\textbf{Student.} A free molecule suffers no collisions, yet its angular velocity can change with time. What part of the equilibrium autocorrelation survives at long times, and how can conservation laws say anything about it before the motion is solved?

\textbf{Lecturer.} One theorem answers both questions. Take a classical system with a smooth, time-independent Hamiltonian $H$ whose flow $\Phi_t$ exists for all real $t$. Let $\rho_{\rm eq}$ be a canonical or microcanonical probability measure, with averages $\langle\cdot\rangle$. By Liouville's theorem and energy conservation, the flow leaves $\rho_{\rm eq}$ invariant. For a real observable $A$ with $0<\langle A^2\rangle<\infty$, write $A(t)=A\circ\Phi_t$ and define, without subtracting the mean,
\begin{equation}
C_A(t)=\langle A\,A(t)\rangle,\qquad
D_A=\lim_{\tau\to\infty}\frac1\tau\int_0^\tau C_A(t)\,dt .
\end{equation}
The theorem has three parts. First, there is a finite positive measure $\mu_A$ on the angular frequencies $\nu$ such that
\begin{equation}\label{eq:spec}
C_A(t)=\int e^{i\nu t}\,d\mu_A(\nu).
\end{equation}
Second, the long-time average exists and is the weight at zero frequency:
\begin{equation}\label{eq:atom}
D_A=\mu_A(\{0\}).
\end{equation}
Third, let $Q_k$ be real conserved quantities with $0<\langle Q_k^2\rangle<\infty$ and $\langle Q_jQ_k\rangle=0$ for $j\ne k$. Then the Mazur bound holds:
\begin{equation}\label{eq:mazur}
D_A\ge\sum_k\frac{\langle AQ_k\rangle^2}{\langle Q_k^2\rangle}.
\end{equation}
It suffices to prove this for finite families, since an infinite sum of nonnegative terms is the supremum of its partial sums.

\textbf{Student.} Why average over time? I would take the limit of $C_A(t)$ itself.

\textbf{Lecturer.} That limit need not exist. The coordinate $q$ of a harmonic oscillator of frequency $\nu_0$ has $C_q(t)=\langle q^2\rangle\cos\nu_0t$, which has no limit but has time average zero.

\subsection*{First derivation: the spectrum of the Koopman operator}

\textbf{Student.} The equations of motion are nonlinear. What linear operator is supposed to supply a spectrum?

\textbf{Lecturer.} The one that moves functions instead of phase points. Use the Hilbert space $L^2(\rho_{\rm eq})$ with inner product $(f,g)=\langle f^*g\rangle$ and norm $\|f\|$, identifying functions that agree almost everywhere. The Koopman operator $U_tf=f\circ\Phi_t$ is linear in $f$ whatever the flow. Invariance of the measure gives
\begin{equation}
(U_tf,U_tg)=\langle (f^*g)\circ\Phi_t\rangle=(f,g).
\end{equation}
Also $U_tU_s=U_{t+s}$, so $U_t$ has the inverse $U_{-t}$. An invertible linear map that preserves inner products is unitary.

\textbf{Student.} You are about to write it as an exponential. But the generator is a differential operator, which can be unbounded, so a power series will not do.

\textbf{Lecturer.} We use continuity instead. If $f$ is continuous with compact support, $f\circ\Phi_t$ is bounded and tends pointwise to $f$ as $t\to0$, so dominated convergence gives $\|U_tf-f\|\to0$. Such functions are dense, and because $U_t$ preserves norms the limit extends to every $f$ in the space. Stone's theorem for strongly continuous unitary groups then provides a self-adjoint operator $L$ with
\begin{equation}
U_t=e^{iLt},\qquad
iLf=\sum_i\left(\frac{\partial f}{\partial q_i}\frac{\partial H}{\partial p_i}-\frac{\partial f}{\partial p_i}\frac{\partial H}{\partial q_i}\right),
\end{equation}
where the second formula is Hamilton's equations applied to smooth $f$ of compact support. The spectral theorem assigns to each Borel set $\Delta$ of real frequencies an orthogonal projector $\Pi(\Delta)$, with $U_t=\int e^{i\nu t}\,d\Pi(\nu)$. Define
\begin{equation}
\mu_A(\Delta)=(A,\Pi(\Delta)A)=\|\Pi(\Delta)A\|^2\ge0 .
\end{equation}
Its total mass is $\langle A^2\rangle$, and $C_A(t)=(A,U_tA)$ becomes \eqref{eq:spec}.

Next, average the observable itself:
\begin{equation}
\bar A_\tau=\frac1\tau\int_0^\tau A(t)\,dt=\int F_\tau(\nu)\,d\Pi(\nu)\,A,\qquad
F_\tau(\nu)=\frac{e^{i\nu\tau}-1}{i\nu\tau},
\end{equation}
with $F_\tau(0)=1$. For each $\nu\ne0$, $F_\tau(\nu)$ tends to zero as $\tau\to\infty$.

\textbf{Student.} Not uniformly, though. If the spectrum reaches down to zero, some frequencies have not averaged out at any finite $\tau$. Don't you need a gap?

\textbf{Lecturer.} No, because $|F_\tau|\le1$ and $\mu_A$ is finite. With $P=\Pi(\{0\})$, dominated convergence gives
\begin{equation}
\|\bar A_\tau-PA\|^2=\int_{\nu\ne0}|F_\tau(\nu)|^2\,d\mu_A(\nu)\longrightarrow0 .
\end{equation}
The time average of $C_A$ is $(A,\bar A_\tau)$, and therefore
\begin{equation}
D_A=(A,PA)=\|PA\|^2=\mu_A(\{0\}),
\end{equation}
which is \eqref{eq:atom}.

\textbf{Student.} No conserved quantity has appeared yet.

\textbf{Lecturer.} They form the range of $P$. If $Pf=f$, the spectral measure of $f$ sits at zero and $U_tf=f$. Conversely, a conserved $f$ equals its own time average, so $Pf=f$. Hence $(Q_k,PA)=(PQ_k,A)=\langle AQ_k\rangle$, and we can decompose
\begin{equation}
PA=\sum_k\frac{\langle AQ_k\rangle}{\langle Q_k^2\rangle}\,Q_k+R ,
\end{equation}
with $R$ orthogonal to every $Q_k$. Pythagoras' theorem gives
\begin{equation}\label{eq:pyth}
D_A=\sum_k\frac{\langle AQ_k\rangle^2}{\langle Q_k^2\rangle}+\|R\|^2 .
\end{equation}
This proves \eqref{eq:mazur}, and equality is equivalent to $PA$ lying in the span of the $Q_k$.

\textbf{Student.} The constant function is conserved in every system. So a nonzero $D_A$ cannot by itself contradict ergodicity.

\textbf{Lecturer.} Correct. Choosing the single quantity $Q=1$ in \eqref{eq:pyth} gives
\begin{equation}\label{eq:erg}
D_A=\langle A\rangle^2+\|PA-\langle A\rangle\|^2 .
\end{equation}
The flow is called ergodic if every invariant set has probability $0$ or $1$. Indicator functions of invariant sets are conserved, and the sets on which a real conserved function exceeds a given value are invariant. Ergodicity therefore means that every conserved function is constant, that is, that the eigenvalue zero of $L$ is simple. By \eqref{eq:erg}, this is equivalent to $D_A=\langle A\rangle^2$ for every $A$. In a canonical ensemble $H$ is itself a nonconstant conserved function, so we shall put the question of ergodicity on an energy shell.

\subsection*{Second derivation: positivity of mean squares}

\textbf{Student.} All of that rests on the spectral theorem. Suppose I have an ensemble of recorded signals $A(t)$ and no operator. Can you still prove the three statements?

\textbf{Lecturer.} Yes. Start afresh with a real random signal, $A=A(0)$, and orthogonal random variables $Q_k$ of finite, nonzero mean square. Assume
\begin{equation}\label{eq:prem}
\langle A(s)A(s')\rangle=C_A(s-s'),\qquad
\langle A(t)Q_k\rangle=\langle AQ_k\rangle ,
\end{equation}
with $C_A$ continuous and $0<C_A(0)<\infty$. In the Hamiltonian case both equalities follow by shifting the time origin in an invariant measure. The first makes $C_A$ even. It also gives $\langle[A(s)-A(s')]^2\rangle=2[C_A(0)-C_A(s-s')]$, so the signal is continuous in mean square and can be integrated over finite times.

Form the mean squared Fourier amplitude of a record of length $\tau$:
\begin{equation}
S_\tau(\nu)=\frac1{2\pi\tau}\left\langle\left|\int_0^\tau A(s)e^{-i\nu s}\,ds\right|^2\right\rangle\ge0 .
\end{equation}
Write the square as a double integral over $s$ and $s'$. At fixed $t=s-s'$ the remaining variable runs over an interval of length $\tau-|t|$, so
\begin{equation}\label{eq:window}
S_\tau(\nu)=\frac1{2\pi}\int W_\tau(t)e^{-i\nu t}\,dt,\qquad
W_\tau(t)=\max\left(1-\frac{|t|}\tau,0\right)C_A(t).
\end{equation}

\textbf{Student.} Now you will let $\tau$ grow and call the limit a spectrum. But for a constant signal $S_\tau(0)$ grows in proportion to $\tau$. There is no limiting function.

\textbf{Lecturer.} We take the limit of the measures $S_\tau(\nu)\,d\nu$. First we need their mass. Multiply \eqref{eq:window} by a Gaussian with $\epsilon>0$ and integrate over $\nu$:
\begin{equation}
\int S_\tau(\nu)e^{-\epsilon\nu^2/2}\,d\nu=\int W_\tau(t)\,\frac{e^{-t^2/(2\epsilon)}}{\sqrt{2\pi\epsilon}}\,dt .
\end{equation}
As $\epsilon\to0$ the right side tends to $C_A(0)$ by continuity. Since $S_\tau\ge0$, the left side tends to $\int S_\tau\,d\nu$ by monotone convergence. Thus $S_\tau$ is integrable with mass $C_A(0)$ for every $\tau$, and Fourier inversion applies:
\begin{equation}
W_\tau(t)=\int e^{i\nu t}S_\tau(\nu)\,d\nu .
\end{equation}
So $W_\tau/C_A(0)$ is the characteristic function of a probability distribution. As $\tau\to\infty$ it converges pointwise to $C_A/C_A(0)$, which is continuous at $t=0$. Under these conditions L\'evy's continuity theorem says that the limit is again the characteristic function of a probability distribution. Multiplying that distribution by $C_A(0)$ gives a positive measure $\mu_A$ satisfying \eqref{eq:spec}.

Because $C_A$ is even, we may replace $e^{i\nu t}$ by $\cos\nu t$ in \eqref{eq:spec}. The measure is finite, so the integrations over time and frequency can be exchanged:
\begin{equation}
\frac1\tau\int_0^\tau C_A(t)\,dt=\int\frac{\sin\nu\tau}{\nu\tau}\,d\mu_A(\nu).
\end{equation}
The kernel is bounded by $1$ in magnitude, equals $1$ at $\nu=0$ and tends to zero elsewhere. Dominated convergence gives \eqref{eq:atom}.

\textbf{Student.} And the bound? You no longer have a projector.

\textbf{Lecturer.} We use another square. By \eqref{eq:prem}, the time average $\bar A_\tau$ satisfies $\langle\bar A_\tau Q_k\rangle=\langle AQ_k\rangle$. For any real numbers $c_k$,
\begin{equation}
0\le\Big\langle\Big(\bar A_\tau-\sum_kc_kQ_k\Big)^2\Big\rangle
=\langle\bar A_\tau^2\rangle-2\sum_kc_k\langle AQ_k\rangle+\sum_kc_k^2\langle Q_k^2\rangle .
\end{equation}
The right side is smallest at $c_k=\langle AQ_k\rangle/\langle Q_k^2\rangle$, which yields, for every $\tau$,
\begin{equation}\label{eq:finite}
\langle\bar A_\tau^2\rangle\ge\sum_k\frac{\langle AQ_k\rangle^2}{\langle Q_k^2\rangle}.
\end{equation}

\textbf{Student.} That bounds the mean square of the time average. You promised a bound on the time average of the correlation.

\textbf{Lecturer.} They have the same limit. Equation \eqref{eq:window} at $\nu=0$ gives
\begin{equation}
\langle\bar A_\tau^2\rangle=\frac2\tau\int_0^\tau\left(1-\frac t\tau\right)C_A(t)\,dt
=\int\left[\frac{\sin(\nu\tau/2)}{\nu\tau/2}\right]^2d\mu_A(\nu).
\end{equation}
This kernel is also bounded by $1$, equals $1$ at zero and tends to zero elsewhere. Hence $\langle\bar A_\tau^2\rangle\to\mu_A(\{0\})=D_A$, and \eqref{eq:finite} becomes \eqref{eq:mazur}. A finite measure is determined by its Fourier transform, so the two derivations produce the same $\mu_A$.

\subsection*{What each route assumes}

\textbf{Student.} If the conclusions agree, what distinguishes the premises?

\textbf{Lecturer.} The first route assumes an invertible, continuous flow and an invariant probability measure. Invariance preserves the inner product, invertibility makes $U_t$ unitary, and continuity admits Stone's theorem. The observable and the $Q_k$ must be square integrable, and the $Q_k$ must be conserved as functions on phase space. In return we obtain one projector for all observables, the criterion for ergodicity, and the conserved function $PA$, which attains the bound by itself when $D_A>0$.

The second route assumes finite second moments, a continuous $C_A$ and the two conditions \eqref{eq:prem}. It uses no equation of motion, and it asks of $Q_k$ a time-independent overlap with this one signal. In return we obtain the finite-time inequality \eqref{eq:finite} and a proof that applies directly to stochastic dynamics.

\textbf{Student.} Even with friction, which destroys the memory?

\textbf{Lecturer.} Take the stationary solution of the Langevin equation $\dot A=-\gamma A+\xi(t)$, with $\gamma>0$ and white noise $\xi$ of zero mean. Later noise is uncorrelated with $A(0)$, so
\begin{equation}
C_A(t)=C_A(0)e^{-\gamma|t|},\qquad
d\mu_A=\frac{C_A(0)}\pi\,\frac{\gamma\,d\nu}{\gamma^2+\nu^2}.
\end{equation}
There is no weight at zero, and the bound forces every time-independent overlap to vanish.

Neither route assumes ergodicity, a spectral gap, decay of $C_A$ or completeness of the $Q_k$. Both take $\tau\to\infty$ for a fixed system. Orthogonality is no restriction, since Gram--Schmidt combinations of conserved quantities are conserved.

\subsection*{The free symmetric top}

\textbf{Student.} Then the bound could be far from equality. How does it fare for the rotor?

\textbf{Lecturer.} As a model of CH$_3$Cl take a classical rigid symmetric top free of torques. Its assumed moments of inertia are $I=$ 40 amu\,\AA$^2$ about the two transverse axes and $I_3=$ 3 amu\,\AA$^2$ about the symmetry axis. The ensemble is canonical at $T=$ 300 K, and all numbers below belong to this model.

Let $\mathbf n$ be the unit vector along the symmetry axis and $\mathbf J$ the angular momentum, with magnitude $J$ and body components $J_1,J_2,K$, where $K=\mathbf J\cdot\mathbf n$. Put $r=I_3/I$, with $0<r<1$, and $\lambda=1/I_3-1/I$. The energy and angular velocity are
\begin{equation}\label{eq:top}
H=\frac{J^2}{2I}+\frac{\lambda K^2}2,\qquad
\boldsymbol\omega=\frac{\mathbf J}I+\lambda K\mathbf n,\qquad
\boldsymbol\omega\cdot\mathbf J=2H .
\end{equation}
The laboratory vector $\mathbf J$ is conserved because there is no torque, and $K$ because $H$ is invariant under rotation of the body about $\mathbf n$. Our observable is the laboratory component $A=\omega_z$, whose mean is zero.

In Euler angles the phase volume is $\sin\theta\,d\phi\,d\theta\,d\psi\,dJ_1\,dJ_2\,dK$. The orientation is therefore uniform, and $J_1,J_2,K$ are independent centred Gaussians with variances $a,a,b$, where $a=Ik_BT$ and $b=I_3k_BT$. Averaging over orientations turns a product of two $z$ components into one third of the scalar product. In particular,
\begin{equation}
C_A(0)=\frac13\left(\frac{2a}{I^2}+\frac b{I_3^2}\right)=\frac{k_BT}I\,\frac{2+1/r}3 .
\end{equation}

\textbf{Student.} I try $Q=H$ or $Q=K$ and get zero.

\textbf{Lecturer.} Both are unchanged by a rotation in space, so the orientation average removes their overlap with $\omega_z$. Take $Q_1=J_z$. Then $\langle\omega_zJ_z\rangle=\langle2H\rangle/3=k_BT$ and $\langle J_z^2\rangle=(2a+b)/3$, so
\begin{equation}
D_A\ge B_1=\frac{k_BT}I\,\frac3{2+r}.
\end{equation}
Products of conserved quantities are conserved too. For $K^2J_z$, the Gaussian moments $\langle K^4\rangle=3b^2$ and $\langle K^6\rangle=15b^3$ give
\begin{equation}
\langle\omega_zK^2J_z\rangle=\frac{5b\,k_BT}3,\quad
\langle K^2J_z^2\rangle=\frac{b(2a+3b)}3,\quad
\langle K^4J_z^2\rangle=b^2(2a+5b).
\end{equation}
Thus $Q_2=(K^2-\kappa)J_z$ is orthogonal to $Q_1$ for $\kappa=b(2a+3b)/(2a+b)$, and
\begin{equation}
\langle\omega_zQ_2\rangle=\frac{4b(a-b)k_BT}{3(2a+b)},\qquad
\langle Q_2^2\rangle=\frac{2b^2(4a^2+12ab+3b^2)}{3(2a+b)}.
\end{equation}
Adding its term improves the bound to
\begin{equation}
D_A\ge B_2=B_1+\frac{k_BT}I\,\frac{8(1-r)^2}{3(2+r)(4+12r+3r^2)}.
\end{equation}

\textbf{Student.} I still cannot tell how much is missing.

\textbf{Lecturer.} For that we solve the motion. From \eqref{eq:top}, $\dot{\mathbf n}=\boldsymbol\omega\times\mathbf n=\mathbf J\times\mathbf n/I$, so $\mathbf n$ precesses about $\mathbf J$ at angular frequency $J/I$. The case $J=0$ has probability zero. The part $K\mathbf J/J^2$ of $\mathbf n$ stays fixed, while the perpendicular part, of squared length $1-K^2/J^2$, rotates and averages to zero. Consequently
\begin{equation}
PA=\left(\frac1I+\frac{\lambda K^2}{J^2}\right)J_z=\frac{2HJ_z}{J^2},
\end{equation}
\begin{equation}\label{eq:corr}
C_A(t)=\frac13\left\langle\frac{4H^2}{J^2}+\lambda^2K^2\left(1-\frac{K^2}{J^2}\right)\cos\frac{Jt}I\right\rangle .
\end{equation}
To average the first term, use spherical coordinates for the standard Gaussian vector $(J_1/\sqrt a,J_2/\sqrt a,K/\sqrt b)$. Its length $y$ has $\langle y^2\rangle=3$, and its polar cosine $u$ is independent of $y$ and uniform on $[-1,1]$. With $\eta=\sqrt{1-r}$ we have $2H=k_BT\,y^2$ and $J^2=ay^2(1-\eta^2u^2)$, so
\begin{equation}\label{eq:plateau}
D_A=\frac{k_BT}I\,\frac{\langle y^2\rangle}3\int_0^1\frac{du}{1-\eta^2u^2}
=\frac{k_BT}I\,\frac{\operatorname{artanh}\eta}\eta .
\end{equation}
The model has $r=$ 0.0750 and $k_BT/I=$ 6.24 ps$^{-2}$, which give:
\begin{center}
\begin{tabular}{lcc}
Quantity & Value in ps$^{-2}$ & Fraction of $C_A(0)$\\
\hline
Bound $B_1$ & 9.02 & 0.283\\
Bound $B_2$ & 10.4 & 0.327\\
Long-time average $D_A$ & 12.8 & 0.401\\
Initial value $C_A(0)$ & 31.9 & 1
\end{tabular}
\end{center}
Both bounds lie below $D_A$, because $2HJ_z/J^2$ is not a linear combination of $J_z$ and $K^2J_z$. In the spherical limit $r\to1$, $\omega_z=J_z/I$ is conserved and all four quantities tend to $k_BT/I$.

\textbf{Student.} Each molecule precesses forever. Does $C_A(t)$ settle at $D_A$, or does it keep oscillating like the harmonic oscillator?

\textbf{Lecturer.} Look at the rest of the measure. Put $j=J/\sqrt a$, $w=|K|/J$ and $\sigma=1+(1/r-1)w^2$. The Gaussian distribution gives $j>0$ and $0\le w\le1$ the joint density $\sqrt{2/(\pi r)}\,j^2e^{-\sigma j^2/2}$. With $t_0=\sqrt{I/(k_BT)}$, here 0.400 ps, \eqref{eq:corr} becomes
\begin{equation}
C_A(t)=D_A+\frac{k_BT}I\int_0^\infty g(j)\cos\frac{jt}{t_0}\,dj,
\end{equation}
\begin{equation}
g(j)=\frac{(1-r)^2}{3r^{5/2}}\sqrt{\frac2\pi}\;j^4\int_0^1w^2(1-w^2)e^{-\sigma j^2/2}\,dw\ge0 .
\end{equation}
So $\mu_A$ consists of the weight $D_A$ at zero and a continuous part at $\nu=\pm j/t_0$, which carries the remaining fraction 0.599 of $C_A(0)$. Since $g$ is integrable, the Riemann--Lebesgue lemma gives $C_A(t)\to D_A$. The decay comes from the spread of precession frequencies in the ensemble.

\textbf{Student.} Perhaps the plateau is there because the canonical ensemble mixes different energies.

\textbf{Lecturer.} On the shell $H=E>0$ the variable $u$ is still uniform, and $y^2$ is fixed at $2E/(k_BT)$. Equation \eqref{eq:plateau} then gives $D_A=(2E/3I)\operatorname{artanh}(\eta)/\eta>0$, while $\langle\omega_z\rangle=0$. By \eqref{eq:erg}, the top is not ergodic on any such shell.

\textbf{Student.} Had I found a correlation that decays to zero, could I have concluded the opposite?

\textbf{Lecturer.} No, and the same top shows it. Euler's equations read $\dot J_1=\lambda KJ_2$ and $\dot J_2=-\lambda KJ_1$, so $J_1(t)=J_1\cos\lambda Kt+J_2\sin\lambda Kt$. For the body component $\omega_1=J_1/I$, the canonical average over the three independent Gaussians gives
\begin{equation}
C_{\omega_1}(t)=\frac{k_BT}I\,\langle\cos\lambda Kt\rangle=\frac{k_BT}I\,e^{-t^2/(2t_1^2)},\qquad
t_1=\frac1{\lambda\sqrt b},
\end{equation}
with $t_1=$ 0.119 ps. Thus $D_{\omega_1}=0$, which says that $\omega_1$ is orthogonal to every conserved function. Ergodicity requires $D_A=\langle A\rangle^2$ for all observables, and $\omega_z$ violates that condition through its overlap with $J_z$.

The plot below shows both canonical autocorrelations for our top, with $r=$ 0.0750 and $T=$ 300 K. That of $\omega_1$ decays to zero, while that of $A=\omega_z$ settles at $D_A=$ 12.8 ps$^{-2}$, above the bounds $B_1$ and $B_2$. On the way it dips below both, since they constrain the long-time average and not the value at each instant.

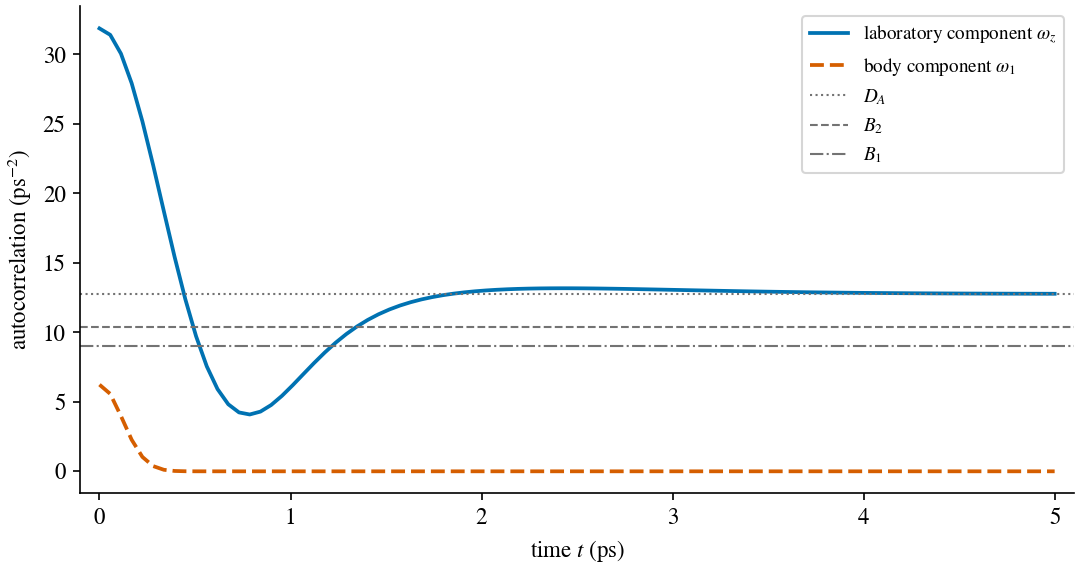

